A volcano model has two irreversible steps in series, adsorption and product release, with free-energy barriers (in eV)

$$G_1 = 1.0 + 0.6\,x,\qquad G_2 = 0.8 - 0.4\,x ,$$

where $x$ is the adsorption free energy. The rate $r$ follows from $1/r = 1/k_1 + 1/k_2$, with $k_n \propto e^{-G_n/kT}$. The parameters are round model values, the slopes are taken as exact, and all errors are Gaussian and independent: 0.2 eV in $x$, 0.1 eV in each intercept, and 0.05 eV of scatter private to the catalyst in each barrier.

The linear rule propagates these errors with the rate-control weights $w_n$ evaluated at the nominal energies:

$$\delta \ln r = -\frac{w_1\,\delta G_1 + w_2\,\delta G_2}{kT},\qquad w_1 = \frac{1}{1+e^{(G_2-G_1)/kT}},\quad w_2 = 1-w_1 .$$

The figure compares it with averages over the full rate law. At 500 K, $kT = 0.0431$ eV and one decade in rate costs 0.0992 eV.

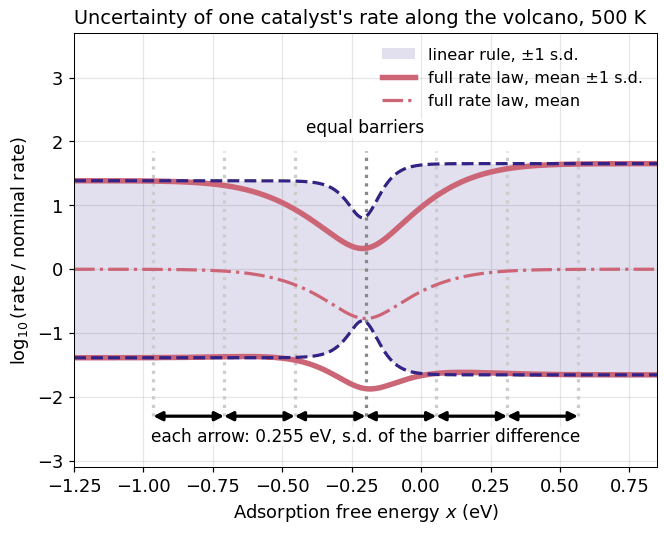

## Exercise

**(a)** Call the linear rule good enough if both edges of its ±1 s.d. interval lie within 0.2 decade of the solid curves. Counting whole arrows outward from the "equal barriers" line, how far must a catalyst lie for the rule to be good enough there and everywhere beyond? Give the range in $x$.

**(b)** You have only the linear rule, and you trust it wherever its predicted spread no longer changes with $x$. Use the figure to judge this test, and explain the result.

**(c)** Estimate the mean shift of $\log_{10} r$ at equal barriers from the arrow length alone, by letting the higher barrier set the rate. Compare with the figure.

**(d)** Better calculations halve the error in $x$; all other errors stay. Estimate the new range.

## Solution

**(a)** Start at the first dotted line on either side of the centre. The upper solid curve lies about half a decade below the upper dashed one, so one arrow is not enough. At the second line the gap has shrunk to about 0.1 decade or less, and farther out the curves merge. The lower edges agree well within the tolerance there too.

The answer is two arrows, or $2\times0.255 = 0.51$ eV from $x=-0.20$ eV:

$$x \lesssim -0.71\ \text{eV}\quad\text{or}\quad x \gtrsim 0.31\ \text{eV}.$$

In this range the rule becomes simpler still: divide the s.d. of the controlling barrier by 0.0992 eV. For weak binding this barrier is $G_1$, and

$$\frac{\sqrt{(0.6\times0.2)^2+0.1^2+0.05^2}}{0.0992}=\frac{0.164}{0.0992}=1.65\ \text{decades},$$

which is the plateau on the right.

**(b)** The test fails. At the first dotted line on each side, the dashed curves are already practically flat, while the upper solid curve is still far from its plateau. The linear rule looks settled where it is wrong by half a decade.

Two different energies set the two widths. The linear weights switch over a few $kT$. One arrow out, the barriers differ by $0.255/0.0431 = 5.9$ in units of $kT$, and the weight of the lower barrier is only about $e^{-5.9}\approx0.003$. The rule therefore ignores that step.

The errors, however, can reverse the order of the barriers. The relevant scale is the s.d. of $G_2-G_1$, which is the arrow length. Because the slopes 0.6 and 0.4 add to one, a distance in $x$ equals the same change in barrier difference. The probability of a reversed order is the Gaussian tail:

| Distance from equal barriers | Probability of reversed order |
|---|---|
| 1 arrow | 16 % |
| 2 arrows | 2.3 % |
| 3 arrows | 0.13 % |

The upper edge suffers most because a favourable error in the controlling barrier helps only until the other step takes over. This lowers the mean and narrows the spread. The two effects add at the upper edge and largely cancel at the lower edge one arrow out.

**(c)** For two Gaussian barriers with equal means, the higher one lies on average above the common mean by the s.d. of their difference divided by $\sqrt{2\pi}$:

$$\frac{0.255}{\sqrt{2\pi}} = 0.102\ \text{eV},\qquad \frac{0.102}{0.0992}=1.03\ \text{decades}.$$

The nominal rate already contains a penalty. With $k_1=k_2$, the rate is half of either constant, or 0.30 decade lower. Relative to the nominal rate, the shift is therefore

$$-1.03+0.30=-0.73 .$$

Compare this with the bottom of the dash-dotted curve: the estimate lands within a tenth of a decade. The drawn minimum is slightly deeper because some error draws leave the barriers nearly equal, and then both steps slow the rate. The linear rule gives no shift at all, since its interval is centred on zero everywhere.

**(d)** The new arrow length is

$$\sqrt{0.1^2 + 2\times0.1^2 + 2\times0.05^2}=\sqrt{0.035}=0.187\ \text{eV}.$$

This is still more than four $kT$, so errors rather than thermal rounding set the width, and the count of two arrows can be carried over as an estimate:

$$x \lesssim -0.57\ \text{eV}\quad\text{or}\quad x \gtrsim 0.17\ \text{eV}.$$

Halving the adsorption error narrows the zone that needs the full rate law only from 1.02 to 0.75 eV. The intercepts and the private scatter now supply most of the variance in the barrier difference.